# Click statistics of a SiPM with 3600 cells: saturation and photon-number fidelity

A silicon photomultiplier (SiPM) divides a light pulse among $N$ avalanche cells. Each cell reports either "fired" or "silent", so the output of one pulse is the number $k$ of fired cells, here called the number of clicks. Two photons that trigger the same cell give one click. This limit saturates the response to bright pulses and, together with photon loss, lowers the probability that $n$ photons give $n$ clicks.

## 1. Model and result

The model device has $N$ = 3600 equal cells and receives a laser pulse of length 1 ns. The conventions are:

- $\bar n$ is the mean number of photons in the pulse, and $n$ is the photon number of a state with a definite number. All these photons are shared evenly among the cells.
- $\eta$ is the probability that a photon sent to a silent cell fires it. Losses between cells are included in $\eta$.
- A cell fires at most once per pulse. There are no dark counts, no crosstalk and no afterpulses.

The one-click rule is tied to the pulse length. Let the excess bias of a fired cell return as $1-e^{-t/\tau}$, with an assumed time constant $\tau$ = 30 ns. A cell fired at the start of the pulse has then regained 3.28 % of its excess bias at the end. The model sets this fraction to zero.

The results to be derived are these.

**Coherent light.** The clicks are binomially distributed:

$$P_k=\binom{N}{k}p^k(1-p)^{N-k},\qquad p=1-e^{-\eta\bar n/N},$$

with mean

$$\langle k\rangle=N\left(1-e^{-\eta\bar n/N}\right).$$

**A state of $n\le N$ photons.** The probability of exactly $n$ clicks, which serves here as the photon-number fidelity $F_n$, is

$$F_n=\eta^n C_n,\qquad C_n=\frac{N!}{N^n(N-n)!}.$$

The factor $\eta^n$ describes lost photons, and $C_n$ describes photons that share a cell. For $n^3\ll N^2$, $C_n\approx e^{-n(n-1)/(2N)}$. Faithful resolution therefore needs two conditions together: $N\gg n^2$ and $n(1-\eta)\ll1$.

## 2. First derivation: add the photons one at a time

This route follows the number of fired cells as photons are added.

### Step 1: the rule for one more photon

Suppose $k$ cells have fired. The next photon goes to each cell with probability $1/N$, so it meets a silent cell with probability $1-k/N$. It then fires that cell with probability $\eta$. The click number therefore changes as follows:

- $k\to k+1$ with probability $\eta(1-k/N)$;
- $k\to k$ with probability $1-\eta(1-k/N)$.

Let $P(k|n)$ be the probability of $k$ clicks after $n$ photons. The rule gives

$$P(k|n+1)=\left[1-\eta\left(1-\tfrac{k}{N}\right)\right]P(k|n)+\eta\left(1-\tfrac{k-1}{N}\right)P(k-1|n),$$

with $P(0|0)=1$.

### Step 2: the fidelity of an $n$-photon state

One photon raises $k$ by at most one. To reach $n$ clicks with $n$ photons, every photon must raise it. The successive probabilities multiply:

$$F_n=\prod_{k=0}^{n-1}\eta\left(1-\frac{k}{N}\right)=\eta^n\,\frac{N(N-1)\cdots(N-n+1)}{N^n}=\eta^n\,\frac{N!}{N^n(N-n)!}.$$

### Step 3: coherent light

Coherent light of mean $\lambda$ has the Poisson photon-number distribution

$$w_n(\lambda)=e^{-\lambda}\frac{\lambda^n}{n!}.$$

Its click distribution is the mixture $P_k(\lambda)=\sum_n w_n(\lambda)P(k|n)$. Because $dw_n/d\lambda=w_{n-1}-w_n$, with $w_{-1}=0$, a shift of the summation index gives

$$\frac{dP_k}{d\lambda}=\sum_{n=0}^{\infty}w_n(\lambda)\left[P(k|n+1)-P(k|n)\right].$$

Insert the rule from Step 1:

$$\frac{dP_k}{d\lambda}=\eta\left(1-\frac{k-1}{N}\right)P_{k-1}-\eta\left(1-\frac{k}{N}\right)P_k .$$

This is a finite set of linear differential equations. With the start $P_0(0)=1$ it has one solution.

Try the binomial form with $q=e^{-\eta\lambda/N}$ and $p=1-q$. Here $dp/d\lambda=\eta q/N$ and $dq/d\lambda=-\eta q/N$, so

$$\frac{d}{d\lambda}\binom{N}{k}p^kq^{N-k}=\frac{\eta}{N}\left[k\binom{N}{k}p^{k-1}q^{N-k+1}-(N-k)\binom{N}{k}p^kq^{N-k}\right].$$

The identity $k\binom{N}{k}=(N-k+1)\binom{N}{k-1}$ turns the first term into $(N-k+1)P_{k-1}$. The right side becomes

$$\frac{\eta}{N}\left[(N-k+1)P_{k-1}-(N-k)P_k\right],$$

which is the required equation. At $\lambda=0$ the trial form has $p=0$ and hence $P_0=1$, as required. Setting $\lambda=\bar n$ gives the binomial law. Its mean is $Np$, and its variance is $Np(1-p)$.

## 3. Second derivation: ask which cells stay silent

This route follows no individual photon. It starts from the quantum expression for silence and recovers the clicks by inclusion and exclusion.

### Step 1: silence of a chosen set of cells

Let $a$ be the annihilation operator of the incoming pulse mode, and $b_i$ that of the light at cell $i$. Even, lossless splitting gives

$$b_i=u_i a+\text{(vacuum operators)},\qquad |u_i|^2=\frac1N .$$

Cell $i$ has the silence operator $:\!e^{-\eta b_i^\dagger b_i}\!:$, where the colons denote normal ordering: all creation operators stand to the left. For a chosen set $S$ of $m$ cells, the probability that all are silent is

$$G(m)=\left\langle :\!\exp\Big(-\eta\sum_{i\in S}b_i^\dagger b_i\Big)\!:\right\rangle=\left\langle :\!e^{-\mu a^\dagger a}\!:\right\rangle,\qquad \mu=\frac{\eta m}{N}.$$

The vacuum operators drop out because, in normal order, they act on unoccupied modes.

The expectation value follows from the series

$$:\!e^{-\mu a^\dagger a}\!:\;=\sum_{r=0}^{\infty}\frac{(-\mu)^r}{r!}(a^\dagger)^r a^r .$$

For a coherent state $|\alpha\rangle$ with $|\alpha|^2=\bar n$, each factor $(a^\dagger)^ra^r$ has the mean $\bar n^r$. For an $n$-photon state it has the mean $n!/(n-r)!$ when $r\le n$, and zero otherwise. Summing the series gives

$$G_{\rm coh}(m)=e^{-\eta m\bar n/N},\qquad G_n(m)=\left(1-\frac{\eta m}{N}\right)^n .$$

### Step 2: from silence to clicks

Let $s_i=1$ if cell $i$ is silent and $s_i=0$ if it fires. Choose a set $A$ of $k$ cells. The event "all cells in $A$ fire and all others are silent" has the indicator

$$\prod_{i\in A}(1-s_i)\prod_{i\notin A}s_i .$$

Expand the first product. A term that selects $j$ cells from $A$ has sign $(-1)^j$ and requires $N-k+j$ silent cells in total. There are $\binom{k}{j}$ such terms and $\binom{N}{k}$ choices of $A$. Therefore

$$P_k=\binom{N}{k}\sum_{j=0}^{k}(-1)^j\binom{k}{j}G(N-k+j).$$

### Step 3: coherent light

Set $q=e^{-\eta\bar n/N}$, so that $G_{\rm coh}(m)=q^m$. The binomial theorem gives

$$P_k=\binom{N}{k}q^{N-k}\sum_{j=0}^{k}\binom{k}{j}(-q)^j=\binom{N}{k}(1-q)^kq^{N-k}.$$

This is the binomial law with $p=1-q$. The mean also follows directly from the silence of one cell: $\langle k\rangle=N[1-G_{\rm coh}(1)]$.

### Step 4: the fidelity of an $n$-photon state

Use $G_n$ and set $k=n$:

$$F_n=\binom{N}{n}\sum_{j=0}^{n}(-1)^j\binom{n}{j}\left(1-\eta\,\frac{N-n+j}{N}\right)^n .$$

The bracket raised to the power $n$ is a polynomial of degree $n$ in $j$, and its highest term is $(-\eta/N)^n j^n$. The sums over powers of $j$ follow from

$$(1-e^t)^n=\sum_{j=0}^{n}(-1)^j\binom{n}{j}e^{jt}.$$

For small $t$ the left side begins with $(-t)^n$. Comparing the coefficients of $t^r$ gives

$$\sum_{j=0}^{n}(-1)^j\binom{n}{j}j^r=\begin{cases}0,&0\le r<n,\\(-1)^n n!,&r=n,\end{cases}$$

where $j^0=1$. All lower powers vanish, and the highest term leaves

$$F_n=\binom{N}{n}\,n!\left(\frac{\eta}{N}\right)^n=\eta^n\,\frac{N!}{N^n(N-n)!}.$$

Both routes give the same two laws.

## 4. How many cells does faithful resolution need?

Write the sharing factor as $C_n=\prod_{k=0}^{n-1}(1-k/N)$. For $0\le x<1$,

$$-\frac{x}{1-x}\le\ln(1-x)\le-x .$$

Put $x=k/N$. Then $x/(1-x)=k/(N-k)\le k/(N-n+1)$. Summing over $k$ yields

$$\exp\left[-\frac{n(n-1)}{2(N-n+1)}\right]\le C_n\le\exp\left[-\frac{n(n-1)}{2N}\right].$$

The two exponents differ by $n(n-1)^2/[2N(N-n+1)]$. This difference tends to zero when $n^3/N^2$ does, which justifies the exponential form stated in Section 1.

Now demand $F_n\ge1-\varepsilon$ with a small tolerance $\varepsilon$. Neither factor of $F_n$ exceeds 1, so each must itself be at least $1-\varepsilon$.

**Sharing.** The upper bound on $C_n$ requires

$$n(n-1)\le-2N\ln(1-\varepsilon).$$

For small $\varepsilon$ the right side approaches $2N\varepsilon$. For $n\ge2$, $n(n-1)$ lies between $n^2/2$ and $n^2$, so the requirement is $N\gg n^2$.

**Loss.** Since $\eta^n\le e^{-n(1-\eta)}$, the other factor requires

$$n(1-\eta)\le-\ln(1-\varepsilon).$$

Adding cells does not relax this second condition.

The two conditions also suffice. The chance that at least one photon is lost is at most $n(1-\eta)$, and the chance that at least one pair shares a cell is at most $n(n-1)/(2N)$. Hence

$$\eta^n\ge1-n(1-\eta),\qquad C_n\ge1-\frac{n(n-1)}{2N},$$

and both factors approach 1 when the two small quantities approach zero.

## 5. Numbers for the model SiPM

Take an assumed efficiency $\eta$ = 0.4.

### Saturation under the laser pulse

The linear response would be $\eta\bar n$ clicks. The table compares it with the binomial mean and standard deviation $\sqrt{Np(1-p)}$. The shortfall is $1-\langle k\rangle/(\eta\bar n)$.

| Mean photons $\bar n$ | Linear response $\eta\bar n$ | Mean clicks | Standard deviation | Shortfall (%) |
|---|---|---|---|---|
| 900 | 360 | 342.6 | 17.6 | 4.84 |
| 4500 | 1800 | 1416 | 29.3 | 21.3 |
| 9000 | 3600 | 2276 | 28.9 | 36.8 |
| 27000 | 1.08 × 10⁴ | 3421 | 13.1 | 68.3 |

In the third row $\eta\bar n=N$, so the mean is $N(1-1/e)$. For $\eta\bar n\ll N$, expanding the exponential to second order gives a shortfall of $\eta\bar n/(2N)$.

The mean click number bends away from the linear response well before the latter reaches the number of cells at $\bar n$ = 9000. Both are plotted against the mean photon number for $N$ = 3600 and $\eta$ = 0.4, with a horizontal line at $N$. The linear response crosses this line, whereas the mean click number stays below it.

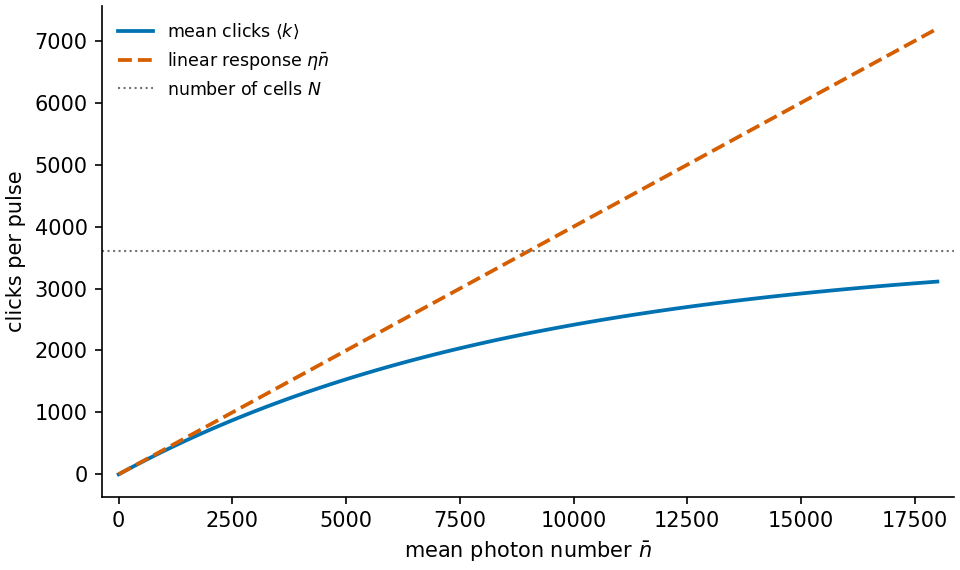

The ratio of variance to mean is $1-p=e^{-\eta\bar n/N}$. A Poisson distribution would give 1. As $\bar n$ grows at fixed $N$, the firing probability $p$ approaches 1, so the variance $Np(1-p)$ tends to zero.

### Fidelity of a definite photon number

The next table separates sharing from loss.

| Photons $n$ | Sharing factor $C_n$ | $e^{-n(n-1)/(2N)}$ | Loss factor $\eta^n$ | Fidelity $F_n$ |
|---|---|---|---|---|
| 2 | 0.9997 | 0.9997 | 0.160 | 0.160 |
| 9 | 0.9900 | 0.9900 | 2.62 × 10⁻⁴ | 2.60 × 10⁻⁴ |
| 30 | 0.8859 | 0.8862 | 1.15 × 10⁻¹² | 1.02 × 10⁻¹² |
| 120 | 0.1346 | 0.1376 | 1.77 × 10⁻⁴⁸ | 2.38 × 10⁻⁴⁹ |

For a tolerance $\varepsilon$ = 0.01, the sharing factor meets the requirement up to $n=9$ and misses it at $n=10$. For the loss factor to meet the same requirement at $n=9$, the efficiency must reach $(1-\varepsilon)^{1/9}$ = 0.99888. At the assumed efficiency, even one photon gives one click with probability 0.4 only. In this model, loss therefore prevents faithful counting although the cells are numerous.

## 6. What each route assumes

**Both routes** use the device premises of Section 1: even illumination, equal efficiencies, at most one click per cell and no false clicks. They differ in what they assume about the light and in how they use the equality of the cells.

**The first route** assumes that photons choose cells independently, each with probability $1/N$, and that each photon has its own chance $\eta$ to fire a silent cell. For coherent light it uses the Poisson photon-number distribution and no phase information. The binomial law therefore also holds for a phase-randomised pulse with that distribution.

The independent choice of cells can be justified for an $n$-photon state in one mode. After even splitting, the probability of finding $n_i$ photons at cell $i$ is

$$\frac{n!}{n_1!\cdots n_N!}\,\frac1{N^n},\qquad \sum_i n_i=n,$$

which is the distribution of $n$ independently placed objects. The route also needs equal cells for its bookkeeping. With unequal cells, the chance of a new click depends on which cells have fired, so the number $k$ alone no longer determines the next step.

**The second route** assumes one incoming mode, linear splitting with vacuum at the unused inputs, and the silence operator $:\!e^{-\eta b_i^\dagger b_i}\!:$. It does not assume independent placement of photons. For a cell holding $m$ photons, its silence operator gives the probability $(1-\eta)^m$, which agrees with $m$ separate chances to fire.

The equality of the cells enters this route when $G$ is written as a function of the number $m$ alone. If the efficiencies $\eta_i$ and light fractions $|u_i|^2$ differ, the silence of a set $S$ is still found by replacing $\eta m/N$ with

$$\mu_S=\sum_{i\in S}\eta_i|u_i|^2 .$$

For coherent light the silence probability $e^{-\mu_S\bar n}$ is then a product over cells. The cells still fire independently, and the mean becomes

$$\langle k\rangle=\sum_{i=1}^{N}\left(1-e^{-\eta_i|u_i|^2\bar n}\right).$$

With equal efficiencies and even illumination, this sum returns to $N(1-e^{-\eta\bar n/N})$.